Dear colleague,

When a sinusoidal current drives a collisionless sheath, the sheath voltage contains harmonics, and its fundamental defines an effective capacitance. I derive both below. I then apply them to a voltage-current probe on a symmetric SF$_6$ cell, where the same formulas turn one reading into a sheath width.

## 1. Premises and conventions

Let $x$ point from the plasma to the electrode, with the ion sheath edge at $x=0$ and the electrode at $x=s_m$. Write $\phi=\omega t$, and let $T$ be the electron temperature in volts. The premises are:

1. Beyond $x=0$ there is one kind of positive ion, of charge $e$ and mass $M$, and there are no negative ions. The ions enter with density $n_0$ and the Bohm speed $u_B=\sqrt{eT/M}$.
2. The ions neither collide nor are created in the sheath. They respond to the time-averaged potential $\bar\Phi(x)$, with $\bar\Phi(0)=0$. This presumes that $\omega$ is well above the ion plasma frequency.
3. The electrons end at a sharp front $s(t)$, which presumes a Debye length well below $s_m$. For $x<s$ the plasma is neutral and its field is zero; for $x>s$ there are no electrons.
4. The RF current density towards the electrode is $J=-J_0\sin\phi$. The constant ion current and the electrons that reach the electrode are left out of $J$.
5. The front just touches both ends: $s=0$ at $\phi=0$ and $s=s_m$ at $\phi=\pi$.

The sheath voltage $V$ is the potential of the plasma minus that of the electrode. I expand it as

$$V(\phi)=\bar V+\sum_{k\ge1}V_k\cos k\phi ,$$

so each $V_k$ carries a sign.

## 2. Motion of the front and the mean field

For $x>s$, Poisson's equation gives

$$E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x}n(x')\,dx' .$$

The RF current there is the displacement current, $J=\varepsilon_0\,\partial E/\partial t=-e\,n(s)\,ds/dt$. With premise 4,

$$e\,n(s)\frac{ds}{d\phi}=\frac{J_0}{\omega}\sin\phi .$$

The right-hand side is odd in $\phi$, so $s$ is even in $\phi$: the front returns along the path by which it came. Let $\psi$, between 0 and $\pi$, be the phase at which the front passes $x$. Integration from $s(\phi)$ to $x$ gives, for $|\phi|<\psi$,

$$E=\frac{J_0}{\varepsilon_0\omega}(\cos\phi-\cos\psi),$$

and $E=0$ during the rest of the period. The average over a period is

$$\bar E=\frac{J_0}{\varepsilon_0\omega}\,\frac1\pi\int_0^{\psi}(\cos\phi-\cos\psi)\,d\phi
=\frac{J_0}{\pi\varepsilon_0\omega}(\sin\psi-\psi\cos\psi).$$

## 3. Ion density

Define $w=\sqrt{1-2\bar\Phi/T}$. Energy conservation gives $u=u_Bw$, and flux conservation gives $n=n_0/w$. The front equation becomes

$$\frac{dx}{d\psi}=s_0\,w\sin\psi,\qquad s_0=\frac{J_0}{e\omega n_0}.$$

Differentiating $w^2=1-2\bar\Phi/T$ and using $d\bar\Phi/dx=-\bar E$, we find

$$w\frac{dw}{d\psi}=\frac{\bar E}{T}\frac{dx}{d\psi}.$$

The factor $w$ cancels, leaving

$$\frac{dw}{d\psi}=H(\sin^2\psi-\psi\sin\psi\cos\psi),\qquad
H=\frac{J_0^2}{\pi e\varepsilon_0\omega^2n_0T}.$$

Since $w=1$ at $\psi=0$, integration gives $w=1+Hg$ with

$$g(\psi)=\frac{\psi}{2}+\frac{\psi\cos2\psi}{4}-\frac{3\sin2\psi}{8},\qquad g(\pi)=\frac{3\pi}{4}.$$

For the width we need $S(\phi)=\int_0^\phi g\sin\psi\,d\psi$. Products of sines and cosines turn into sums:

$$g\sin\psi=\frac18\left(3\psi\sin\psi+\psi\sin3\psi-\frac32\cos\psi+\frac32\cos3\psi\right).$$

Integrating the first two terms by parts, we get

$$S(\phi)=\frac18\left(\frac32\sin\phi+\frac{11}{18}\sin3\phi-3\phi\cos\phi-\frac13\phi\cos3\phi\right).$$

Hence $S(\pi)=5\pi/12$, and

$$s_m=s_0\int_0^\pi w\sin\psi\,d\psi=s_0\left(2+\frac{5\pi}{12}H\right).$$

## 4. Sheath voltage

Integrate $E$ from the front to the electrode. Because $J_0s_0/(\varepsilon_0\omega)=\pi HT$,

$$V(\phi)=\pi HT\int_\phi^\pi(\cos\phi-\cos\psi)\,w(\psi)\sin\psi\,d\psi ,\qquad 0\le\phi\le\pi .$$

Insert $w=1+Hg$. In the first part put $v=\cos\psi$; it becomes $\int_{-1}^{\cos\phi}(\cos\phi-v)\,dv=(1+\cos\phi)^2/2$. Therefore

$$V=\pi HT\left[\frac34+\cos\phi+\frac14\cos2\phi+H\,G(\phi)\right],$$

$$G(\phi)=\int_\phi^\pi(\cos\phi-\cos\psi)\,g(\psi)\sin\psi\,d\psi .$$

**Mean.** Interchange the order of integration in the average over $0\le\phi\le\psi\le\pi$. The inner integral is $\sin\psi-\psi\cos\psi$, and its product with $\sin\psi$ is $w'/H$. Thus

$$\bar V=T\int_0^\pi w\,w'\,d\psi=\frac T2\left[w(\pi)^2-1\right]
=\pi HT\left(\frac34+\frac{9\pi}{32}H\right).$$

This equals $-\bar\Phi(s_m)$, as the definition of $w$ requires.

**Maximum.** The derivative $dV/d\phi=-\pi HT\sin\phi\int_\phi^\pi w\sin\psi\,d\psi$ is negative between 0 and $\pi$, since $w>0$. To see the latter, note that $\sin\psi-\psi\cos\psi$ starts at zero and has the derivative $\psi\sin\psi\ge0$; so $w'\ge0$ and $w\ge1$. The maximum therefore lies at $\phi=0$, where

$$G(0)=S(\pi)-\frac12\int_0^\pi g\sin2\psi\,d\psi .$$

The integrals of $\psi\sin2\psi$, $\psi\sin4\psi$ and $\sin^22\psi$ over this range are $-\pi/2$, $-\pi/4$ and $\pi/2$. They give

$$G(0)=\frac{5\pi}{12}-\frac12\left(-\frac{\pi}{4}-\frac{\pi}{32}-\frac{3\pi}{16}\right)=\frac{125\pi}{192},$$

$$V_{\max}=\pi HT\left(2+\frac{125\pi}{192}H\right).$$

## 5. Harmonics

Let $G_k=(2/\pi)\int_0^\pi G\cos k\phi\,d\phi$. Differentiating $G$ gives $G'=-\sin\phi\,[S(\pi)-S(\phi)]$; the term from the lower limit vanishes. One integration by parts, whose boundary terms vanish with $\sin k\phi$, yields

$$G_k=\frac{2}{\pi k}\int_0^\pi\sin\phi\sin k\phi\,[S(\pi)-S(\phi)]\,d\phi .$$

The constant $S(\pi)$ contributes for $k=1$, where $\int_0^\pi\sin^2\phi\,d\phi=\pi/2$. For $k=2$ and $k=3$ its contribution is zero by orthogonality.

For the rest we need the integrals of $f(\phi)\sin\phi\sin k\phi$ from 0 to $\pi$, with $f$ each of the four functions in $S$. Write $\sin\phi\sin k\phi=\frac12[\cos(k-1)\phi-\cos(k+1)\phi]$ and reduce all products to sums. For odd $n$,

$$\int_0^\pi\sin n\phi\,d\phi=\frac2n,\qquad \int_0^\pi\phi\cos n\phi\,d\phi=-\frac{2}{n^2}.$$

For even $n\ne0$ both integrals vanish, and $\int_0^\pi\phi\,d\phi=\pi^2/2$. As an example, for $f=\phi\cos3\phi$ and $k=1$ the integrand is $\frac12\phi\cos3\phi-\frac14\phi\cos\phi-\frac14\phi\cos5\phi$, which gives $-\frac19+\frac12+\frac1{50}=\frac{92}{225}$. The full set is:

| $f$ | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| $\sin\phi$ | $4/3$ | $0$ | $-4/15$ |
| $\sin3\phi$ | $-4/15$ | $0$ | $36/35$ |
| $\phi\cos\phi$ | $-4/9$ | $\pi^2/8$ | $-12/25$ |
| $\phi\cos3\phi$ | $92/225$ | $-\pi^2/8$ | $-12/35^2$ |

Weighting the rows with the coefficients in $S$, we obtain

$$\int_0^\pi S\sin\phi\sin k\phi\,d\phi=\frac{256}{675},\quad-\frac{\pi^2}{24},\quad\frac{256}{35^2}\qquad(k=1,2,3),$$

and so

$$G_1=\frac{5\pi}{12}-\frac{512}{675\pi},\qquad G_2=\frac{\pi}{24},\qquad G_3=-\frac{512}{3\cdot35^2\,\pi}.$$

The harmonics at any $H$ follow from Section 4:

$$V_1=\pi HT(1+G_1H),\qquad V_2=\pi HT\left(\frac14+G_2H\right),\qquad V_3=\pi H^2T\,G_3 .$$

In the limit of large $H$ the terms in $H^2$ determine the ratios:

- $V_2/V_1\to G_2/G_1=$ 0.123
- $V_3/V_1\to G_3/G_1=$ −0.0415
- $\bar V/V_1\to 9\pi/(32G_1)=$ 0.828
- $\bar V/V_{\max}\to(9/32)/(125/192)=54/125$

The third harmonic is opposite in sign to the fundamental at $\phi=0$.

## 6. Effective capacitance

A capacitor of capacitance $C'$ per area with voltage $V_1\cos\omega t$ carries the current density $-\omega C'V_1\sin\omega t$. This has the phase of $J$, so the fundamental defines $C'=J_0/(\omega V_1)$. Since $J_0=\pi HT\varepsilon_0\omega/s_0$,

$$C'=\frac{\varepsilon_0}{s_0(1+G_1H)}=K(H)\frac{\varepsilon_0}{s_m},\qquad
K(H)=\frac{2+5\pi H/12}{1+G_1H}.$$

For large $H$, $K\to5\pi/(12G_1)=$ 1.23.

## 7. Two equal sheaths in series

Take two equal electrodes $a$ and $b$, and neglect the voltage across the plasma between their sheaths. The current that enters $a$ leaves $b$. Measured towards its own electrode, the current at $b$ is $+J_0\sin\phi=-J_0\sin(\phi+\pi)$, so its sheath voltage is $V(\phi+\pi)$. The potential of $b$ relative to $a$ is

$$V(\phi)-V(\phi+\pi)=\sum_k\left[1-(-1)^k\right]V_k\cos k\phi=2V_1\cos\phi+2V_3\cos3\phi+\dots$$

Even harmonics and the mean cancel, while odd harmonics add. The ratio $V_3/V_1$ is the same for the cell as for one sheath, and the capacitance of the cell per area is $C'/2$.

## 8. Your probe on the SF$_6$ cell

Consider a model discharge that meets all the premises. Its electrodes have an area of 400 cm² each and are driven at 13.56 MHz. Suppose that the probe, referred to the electrodes, reads a sinusoidal current of amplitude 4 A and a fundamental voltage of amplitude 1200 V in quadrature with it. I assume $T=$ 3 V, and SF$_5^+$ of mass 127 amu as the positive ion.

**Capacitance.** Each sheath has $V_1=$ 600 V, and $J_0=$ 100 A/m². Thus $C'=J_0/(\omega V_1)=$ 0.196 pF/cm².

**Sheath parameter.** The expression for $V_1$ is a quadratic equation in $H$. Its positive root is

$$H=\frac{\sqrt{1+4G_1V_1/(\pi T)}-1}{2G_1},$$

which gives $H=$ 7.27. The definition of $H$ then gives $n_0=$ 1.42 × 10¹⁶ m⁻³.

**Width.** At this $H$ the factor is $K=$ 1.31, so $s_m=K\varepsilon_0/C'=$ 5.95 mm. The large-$H$ factor would give 5.55 mm, which is lower by 6.7 percent.

**Voltages.** The mean voltage of each sheath is 491 V and its maximum is 1160 V. Each sheath has a second harmonic of 82.3 V, which cancels between the electrodes. The third harmonic across the cell has the amplitude $2|V_3|=$ 44.2 V, or 3.68 percent of the fundamental.

Each sheath voltage has a narrow maximum and a broad minimum, yet the difference of the two stays close to its sinusoidal fundamental. The curves show one period of the two sheath voltages, the cell voltage and its fundamental, for $T=$ 3 V and $H=$ 7.27. At $\phi=0$ the cell voltage lies slightly below the fundamental, as the negative sign of $V_3$ requires.

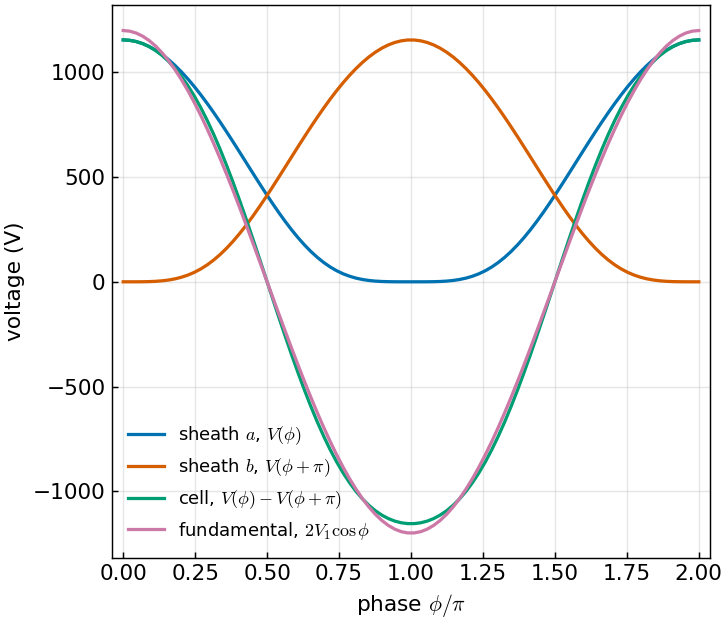

**Consistency.** The ratio of $\omega$ to the ion plasma frequency at the sheath edge is 6.10, and the ratio of $s_m$ to the Debye length there is 55.0. Both meet the orderings in premises 2 and 3.

If your probe shows a second-harmonic voltage while the current remains sinusoidal, at least one premise of this symmetric model fails. With the premises intact, the reading gives the sheath width through $s_m=K(H)\,\varepsilon_0/C'$.